# Instanton rate in several dimensions and its WKB equivalent

**Result.** Below the crossover temperature $T_c$, the rate constant $k$ and the reactant partition function $Z_r$ satisfy

$$kZ_r=\frac{1}{\sqrt{2\pi\hbar}}\sqrt{-\frac{dE}{d\tau}}\;\prod_{i=1}^{f-1}\frac{1}{2\sinh(u_i/2)}\;e^{-S/\hbar},\qquad \tau=\beta\hbar,\quad \beta=\frac1{k_BT}.$$

Here $S$, $E$ and $u_i$ are the action, energy and stability parameters of the periodic orbit of period $\tau$ on the inverted potential surface. The derivation evaluates the imaginary part of the free energy for $f$ coupled coordinates. For a separable surface, steepest descent of the thermal WKB integral then gives the same expression.

## Conventions and premises

Coordinates $x$ are mass-weighted, so the kinetic energy is $\tfrac12\dot x^2$. Dots are derivatives with respect to imaginary time $t$. $V$ and $Z_r$ share one energy zero. For a collision on a line, $Z_r$ is taken per unit length and $k$ per unit line density; the length cancels in $kZ_r$.

1. The rate is $k=-(2/\hbar)\,\mathrm{Im}F$, with $F=-\beta^{-1}\ln Z$, $\mathrm{Re}\,Z=Z_r$ and $|\mathrm{Im}Z|\ll Z_r$.
2. $\mathrm{Im}Z$ comes from Gaussian fluctuations about one periodic orbit, traversed once.
3. The orbit belongs to a smooth family labelled by $E$, with period $\mathcal T(E)$ and $\mathcal T'(E)<0$. At fixed $\tau$, $dE/d\tau=1/\mathcal T'(E)$.
4. The fluctuation operator has one negative eigenvalue and one zero eigenvalue. The $u_i$ are real and positive.

Expanding the logarithm in premise 1 gives $\mathrm{Im}F=-\mathrm{Im}Z/(\beta Z_r)$, hence

$$kZ_r=\frac{2}{\tau}\,\mathrm{Im}Z .$$

Let the barrier have frequency $\omega_b$ along the unstable direction. If $\mathcal T(E)$ falls to the small-oscillation period $2\pi/\omega_b$ as $E$ rises to the barrier top, an orbit of this family needs $\tau>2\pi/\omega_b$. This means $T<T_c=\hbar\omega_b/(2\pi k_B)$.

## Step 1: orbit and fluctuations

The action $S=\oint(\tfrac12\dot x^2+V)\,dt$ is stationary when $\ddot x=\nabla V$, which is motion on $-V$. It conserves $E=V-\tfrac12\dot x^2$, so

$$S=\oint(\dot x^2+E)\,dt=W+E\tau,\qquad W=\oint\dot x^2\,dt .$$

For $x+\eta$, the second-order change of the action is $\tfrac12\oint\eta\cdot\Lambda\eta\,dt$, with $\Lambda=-d^2/dt^2+V''(x(t))$. Expand $\eta=\sum_n c_n\eta_n$ in normalised periodic eigenfunctions with eigenvalues $\lambda_n$. With the measure $dc_n/\sqrt{2\pi\hbar}$, a positive mode gives $\lambda_n^{-1/2}$. A common constant in the measure is fixed by the harmonic oscillator.

Add a constant $\lambda$ to $\Lambda$. The equation $\ddot\eta=(V''+\lambda)\eta$ carries $(\eta,\dot\eta)$ from $t=0$ to $t=\tau$ through a matrix $M_\lambda$. Forman's theorem for periodic second-order operators gives the normalised determinant

$$D(\lambda)=(-1)^f\det(M_\lambda-1).$$

For one oscillator, $M$ has eigenvalues $e^{\pm\omega\tau}$ and $D=[2\sinh(\omega\tau/2)]^2$. Thus $D^{-1/2}$ is the oscillator partition function, as the normalisation requires.

## Step 2: the determinant without its zero mode

Differentiating the orbit equation in time shows $\Lambda\dot x=0$, so $D(0)=0$. The slope $D'(0)$ is needed.

Define $v=(\dot x,\ddot x)$ and $w=(\partial_Ex,\partial_E\dot x)$ at $t=0$, and the symplectic product $\Omega(y_1,y_2)=\eta_1\cdot\dot\eta_2-\dot\eta_1\cdot\eta_2$. Then

$$\Omega(v,w)=\partial_E(\tfrac12\dot x^2-V)=-1 .$$

Periodicity gives $M_0v=v$. Differentiating $x(t+\mathcal T(E);E)=x(t;E)$ with respect to $E$ gives

$$M_0w=w-\mathcal T'v .$$

Now start a solution $\eta$ of the $\lambda$-equation from $v$. Since $V''$ is symmetric,

$$\frac{d}{dt}\left(\dot x\cdot\dot\eta-\ddot x\cdot\eta\right)=\lambda\,\dot x\cdot\eta .$$

To first order $\eta$ on the right is $\dot x$, so $\Omega(v,M_\lambda v)=\lambda W$. Because $\Omega(v,w)=-1$, the $w$-component of $M_\lambda v-v$ is $-\lambda W$.

The $\Omega$-complement of $v$ and $w$ has dimension $2f-2$. $M_0$ preserves $\Omega$ and the span of $v,w$, so it preserves this complement and acts there as a matrix $M_\perp$ with eigenvalues $e^{\pm u_i}$. The $v$-column of $M_\lambda-1$ is already of order $\lambda$, so all other columns may be taken at $\lambda=0$:

$$\det(M_\lambda-1)=-\lambda W\mathcal T'\det(M_\perp-1)+O(\lambda^2).$$

Each transverse pair contributes $(e^{u_i}-1)(e^{-u_i}-1)=-[2\sinh(u_i/2)]^2$. Collecting signs,

$$D'(0)=W\,\mathcal T'(E)\prod_{i=1}^{f-1}[2\sinh(u_i/2)]^2<0 .$$

## Step 3: zero mode, negative mode and rate

The normalised zero mode is $\dot x/\sqrt W$. Shifting the time origin by $dt_0$ changes its coefficient by $\sqrt W\,dt_0$. Integrating over one period gives $\tau\sqrt{W/(2\pi\hbar)}$.

For the negative mode, the contour turns into the imaginary direction at the saddle. It covers half a Gaussian and gives $\tfrac{i}{2}|\lambda_-|^{-1/2}$, with the sign chosen so that $k>0$. The product of all nonzero-mode factors therefore has imaginary part $\tfrac12|D'(0)|^{-1/2}$, and

$$\mathrm{Im}Z=\frac{\tau}{2}\sqrt{\frac{W}{2\pi\hbar}}\,\frac{e^{-S/\hbar}}{\sqrt{|D'(0)|}} .$$

$W$ cancels. Multiplication by $2/\tau$ and $1/|\mathcal T'|=-dE/d\tau$ give the stated result.

## Step 4: thermal WKB in the separable case

Let $V=V_1(s)+\sum_i\tfrac12\omega_i^2y_i^2$, where $s$ has mass $\mu$ and the $y_i$ are mass-weighted. The orbit has $y_i=0$. The transverse equations $\ddot\eta_i=\omega_i^2\eta_i$ give $u_i=\omega_i\tau$.

The WKB premise is a reactive flux $dE/(2\pi\hbar)$ per open channel, weighted by $e^{-\beta E}$ and a transmission probability $e^{-W(E)/\hbar}$ below the barrier. Here $E$ is the energy in $s$. Summing over transverse levels,

$$kZ_r=\prod_i\left[\sum_{n=0}^{\infty}e^{-\beta\hbar\omega_i(n+1/2)}\right]\int\frac{dE}{2\pi\hbar}\,e^{-[W(E)+E\tau]/\hbar}.$$

Each geometric sum equals $1/[2\sinh(\omega_i\tau/2)]$. With turning points $s_\pm$,

$$W(E)=2\int_{s_-}^{s_+}\sqrt{2\mu(V_1-E)}\,ds,\qquad W'(E)=-2\int_{s_-}^{s_+}\frac{ds}{|\dot s|}=-\mathcal T(E),$$

because the integrand of $W$ vanishes at the turning points. The exponent is stationary at $\mathcal T(E)=\tau$. Its second derivative there is $\mathcal T'(E)/\hbar<0$, so the point is a maximum. With that maximum inside the integration range, leading-order steepest descent gives

$$\int\frac{dE}{2\pi\hbar}\,e^{-[W+E\tau]/\hbar}\simeq\frac{1}{2\pi\hbar}\sqrt{\frac{2\pi\hbar}{-\mathcal T'}}\,e^{-S/\hbar}=\frac{1}{\sqrt{2\pi\hbar}}\sqrt{-\frac{dE}{d\tau}}\,e^{-S/\hbar}.$$

With the transverse factors restored, this is the determinant result for $u_i=\omega_i\tau$.

## Illustration: H + H₂ in a hydrogen process gas

Take a collinear, separable model at $T=$ 200 K. The mass for motion of the atom relative to the centre of H₂ is $\mu=2m_H/3$, with $m_H=$ 1.008 amu. The model assumes

$$V_1(s)=V_0\,\mathrm{sech}^2(s/a)$$

with assumed height $V_0=$ 0.4 eV and assumed length $a=$ 0.37 Å. One transverse vibration has an assumed quantum $\hbar\omega=$ 0.3 eV, the same along the whole path.

Curvature at the top gives $\omega_b=\sqrt{2V_0/(\mu a^2)}$. Set $\tau_c=2\pi/\omega_b$, $\epsilon=\sqrt{E/V_0}$ and $b^2=\epsilon^{-2}-1$. The substitution $\sinh(s/a)=b\sin\theta$ gives

$$\int\sqrt{\mathrm{sech}^2(s/a)-\epsilon^2}\,\frac{ds}{a}=\epsilon b^2\int_{-\pi/2}^{\pi/2}\frac{\cos^2\theta\,d\theta}{1+b^2\sin^2\theta}=\pi(1-\epsilon).$$

The last step writes the integrand as $b^{-2}[(1+b^2)/(1+b^2\sin^2\theta)-1]$ and uses $\int_{-\pi/2}^{\pi/2}d\theta/(1+b^2\sin^2\theta)=\pi/\sqrt{1+b^2}$. Therefore

$$W=2\tau_cV_0(1-\epsilon),\qquad \mathcal T=-W'(E)=\tau_c/\epsilon .$$

Setting $\mathcal T=\tau$ yields

$$E=V_0\frac{\tau_c^2}{\tau^2},\qquad -\frac{dE}{d\tau}=\frac{2E}{\tau},\qquad S=V_0\tau_c\left(2-\frac{\tau_c}{\tau}\right).$$

| Quantity | Model value |
|---|---|
| $T_c$ | 352 K |
| $E$ | 0.129 eV |
| $S/\hbar$ | 18.9 |
| $u=\omega\tau$ | 17.4 |
| $kZ_r$, instanton | 42.5 s⁻¹ |
| $kZ_r$, WKB integral over $0<E<V_0$ | 42.4 s⁻¹ |

The ratio of the WKB integral to the instanton value is 0.9970.

The reactants move freely along the line and vibrate with the same $\omega$, so

$$Z_r=\sqrt{\frac{\mu k_BT}{2\pi\hbar^2}}\;\frac{1}{2\sinh(u/2)} .$$

The vibrational factor cancels in $k$, which is 3.86 × 10⁻⁵ m/s per unit line density.

Classical motion along $s$ has transmission 0 below $V_0$ and 1 above it. Its flux integral is $e^{-\beta V_0}/(2\pi\hbar\beta)$, multiplied by the same vibrational factor. In this model the instanton rate is larger by a factor of 738.

The enhancement over the classical rate falls steeply as $T$ rises, and the instanton and WKB curves, nearly coincident at low temperature, separate towards $T_c=$ 352 K. Both rates are divided by the classical one and plotted against temperature at fixed $V_0=$ 0.4 eV and $a=$ 0.37 Å; the transverse factor cancels. The instanton value becomes too large compared with the integral because the stationary energy $E=V_0\tau_c^2/\tau^2$ approaches the upper limit $V_0$, where steepest descent no longer has the whole maximum inside the range.

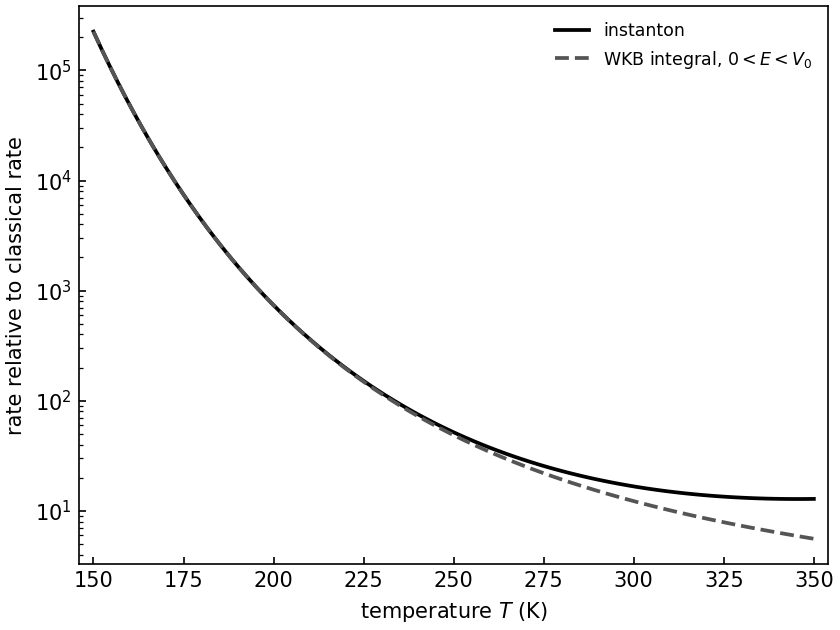

